Rotation bound on effective oxygen segregation

Problem

A silicon crystal grows from a Czochralski melt at the speed v = 0.001 cm/s while rotating at 25 rpm. The bulk melt holds oxygen at the concentration C_L = 10¹⁸ cm⁻³. Treat the melt as a model liquid with an assumed oxygen diffusivity D = 10⁻⁴ cm²/s and an assumed kinematic viscosity ν = 4 × 10⁻³ cm²/s. The equilibrium segregation coefficient k₀ is the ratio of the concentration in the crystal, C_s, to that in the melt at the interface, C_i. Compare two assumed values, k₀ = 0.9 (case A) and k₀ = 1.1 (case B). All numerical results belong to this model, which has three premises.

1. The interface is flat and in local equilibrium, and the state is steady. Crystal and melt have equal density, and oxygen does not diffuse in the crystal.

2. A stagnant layer of thickness δ lies against the interface. Within it oxygen moves by diffusion and by the drift due to growth, without sources or sinks. Beyond it the melt is mixed and has the concentration C_L.

3. Rotation at the angular speed ω draws melt toward the interface with the speed Bz², where z is the distance from the interface and B = a√(ω³/ν), with an assumed coefficient a = 0.5. The thickness δ is defined so that, with the growth drift left out, the stagnant layer and this flow give the same diffusive flux at the interface for the same concentration difference.

(a) Derive the effective segregation coefficient k_eff = C_s/C_L.

(b) Bound the relative change of C_s that any change of rotation can cause at fixed v and C_L.

(c) Find δ, k_eff and C_s at 25 rpm, and the change of C_s on going from 5 rpm to 25 rpm.

(d) Bound the further change available from still faster rotation.

(e) Suppose a reading shows C_s to be 20 % higher at 25 rpm than at 5 rpm, at the same v. Can segregation account for it?

Solution

Step 1. The oxygen balance in the layer

Work in the frame of the interface, with z pointing into the melt. Melt and crystal both move toward negative z at the speed v. The oxygen flux is −D dC/dz − vC in the layer and −vC_s in the crystal.

Predict before reading on: how does the flux vary with z in a steady state?

It is constant, since oxygen neither accumulates nor disappears in the layer. Equating the two fluxes gives

D dC/dz + vC = vC_s.

The solution with C(0) = C_i = C_s/k₀ is

C(z) = C_s + (C_s/k₀ − C_s) exp(−vz/D).

Now impose C(δ) = C_L and define the dimensionless thickness Δ = vδ/D. Then C_L = C_s[1 + (1/k₀ − 1) exp(−Δ)], and the answer to (a) is

k_eff = k₀/[k₀ + (1 − k₀) exp(−Δ)].   (1)

Step 2. The interval open to k_eff

Rotation enters equation (1) through Δ.

Predict: what does k_eff become for a very thin layer and for a very thick one? Can it overshoot either limit?

Take the reciprocal of equation (1):

1/k_eff = exp(−Δ) × (1/k₀) + [1 − exp(−Δ)] × 1.

For Δ > 0 the two weights are positive and add up to 1, so 1/k_eff is a weighted mean of 1/k₀ and 1. Hence k_eff lies between k₀ and 1. It tends to k₀ as Δ → 0 and to 1 as Δ → ∞. The derivative

dk_eff/dΔ = k₀(1 − k₀) exp(−Δ)/[k₀ + (1 − k₀) exp(−Δ)]²

has the sign of 1 − k₀, so the passage between the limits is monotonic. For k₀ = 1, k_eff equals 1 at every rotation rate.

Step 3. The rotation bound

Let k₁ and k₂ be the values of k_eff before and after a change of rotation, with k₀ ≠ 1. Both lie inside an interval of length |1 − k₀|. At fixed C_L the concentration C_s is proportional to k_eff, so its change, measured against the equilibrium value k₀C_L, obeys

|k₂ − k₁|/k₀ < |1 − k₀|/k₀.   (2)

This bound is 11.1 % in case A and 9.09 % in case B.

Predict: does the same bound hold if the change is measured against the initial concentration k₁C_L?

The denominator is now k₁, which can approach the smaller of k₀ and 1. Therefore

|k₂ − k₁|/k₁ < |1 − k₀|/min(1, k₀).   (3)

For k₀ < 1 the two bounds coincide. For k₀ > 1 the right side becomes k₀ − 1, which exceeds that of (2). Bound (3) is 11.1 % in case A and 10 % in case B. These two inequalities answer (b), and neither uses the relation between δ and ω.

Step 4. The layer thickness

Predict: does δ fall as 1/ω or more slowly?

With the velocity −Bz² of premise 3, steady transport obeys

D d²C/dz² = −Bz² dC/dz.

One integration gives dC/dz = g exp[−Bz³/(3D)], where g is the gradient at the interface. A second, from z = 0 to ∞, gives the concentration difference C_L − C_i. A stagnant layer without drift has a linear profile, so for the same gradient its concentration difference is gδ. Equating the two differences and substituting t = Bz³/(3D) gives

δ = ∫₀^∞ exp[−Bz³/(3D)] dz = Γ(4/3) (3D/B)^(1/3),

where Γ is the gamma function. Inserting B,

δ = Γ(4/3) (3/a)^(1/3) D^(1/3) ν^(1/6) ω^(−1/2).   (4)

The layer thins as the inverse square root of the rotation rate. At 25 rpm,

ω = 2π × 25 min⁻¹ = 2.62 s⁻¹,

B = a√(ω³/ν) = 33.5 cm⁻¹ s⁻¹,

δ = 0.893 × (8.96 × 10⁻⁶ cm³)^(1/3) = 0.0185 cm.

The diffusion length is D/v = 0.100 cm, so

Δ = (0.0185 cm)/(0.100 cm) = 0.185.

The layer is thin in the sense that Δ < 1.

Step 5. The oxygen in the crystal

Predict: does raising the rotation from 5 rpm to 25 rpm add oxygen to the crystal or remove it?

At 25 rpm, exp(−Δ) = 0.8307, and equation (1) gives

Case A: k_eff = 0.9155, C_s = 9.155 × 10¹⁷ cm⁻³.

Case B: k_eff = 1.082, C_s = 1.082 × 10¹⁸ cm⁻³.

At 5 rpm, equation (4) makes the layer thicker by the factor 2.24, so δ = 0.0415 cm and Δ = 0.415. Then k_eff = 0.9316 in case A and 1.064 in case B.

Speeding up therefore lowers C_s by 1.73 % in case A and raises it by 1.67 % in case B, relative to the initial values. In both cases k_eff moves toward k₀, so the direction of the change depends on the sign of 1 − k₀. This completes (c).

The plot below shows k_eff from equations (1) and (4) against the rotation rate, at v = 0.001 cm/s and with D, ν and a held fixed. Both curves start near 1 at slow rotation, where the layer is thick, and level off at fast rotation toward k₀ = 0.9 in case A and k₀ = 1.1 in case B, without overshooting. The vertical lines mark 5 rpm and 25 rpm, between which each curve covers only a small part of the interval from 1 to k₀.

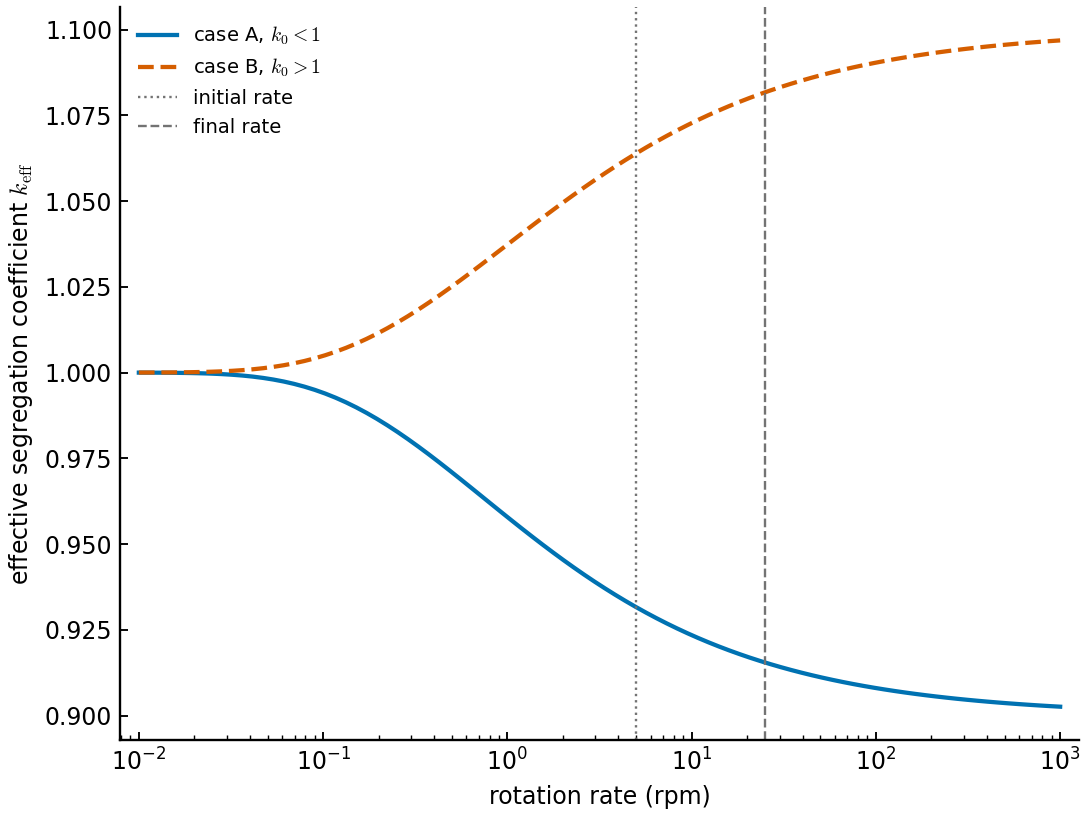

Step 6. What faster rotation has left to give

Predict: starting from the thin layer at 25 rpm, how much of bound (3) remains available?

Take k₁ as the value at 25 rpm. Any faster rotation puts k₂ between k₁ and k₀. Equation (1) rearranges to

k₀/k₁ − 1 = −(1 − k₀)[1 − exp(−Δ)],

with Δ taken at the starting rate. Since 1 − exp(−Δ) < Δ for Δ > 0,

|k₂ − k₁|/k₁ < |1 − k₀|[1 − exp(−Δ)] < |1 − k₀|Δ.   (5)

The two cases share |1 − k₀| = 0.10. The answer to (d) is that faster rotation changes C_s through segregation by less than 1.69 %, under a fifth of bound (3) in either case. The simpler limit |1 − k₀|Δ is 1.85 %.

Step 7. Interpreting the reading

Predict: which factor in C_s = k_eff C_L must supply a rise of 20 %?

The rise exceeds bound (3) in both cases, so segregation at fixed C_L cannot account for it, whatever the layer thickness. Within the model, C_L must have risen. Let r = 1.20 be the ratio of the final to the initial C_s, with k₁ now taken at 5 rpm and k₂ at 25 rpm. Then

C_L(final)/C_L(initial) = r k₁/k₂.

If b denotes the right side of (3), then k₂/k₁ < 1 + b, and this ratio exceeds r/(1 + b). Without any knowledge of δ, the bulk concentration must thus have risen by more than 8.0 % in case A and 9.1 % in case B. With the coefficients of Step 5, the required rise of C_L is 22.1 % in case A and 18.0 % in case B.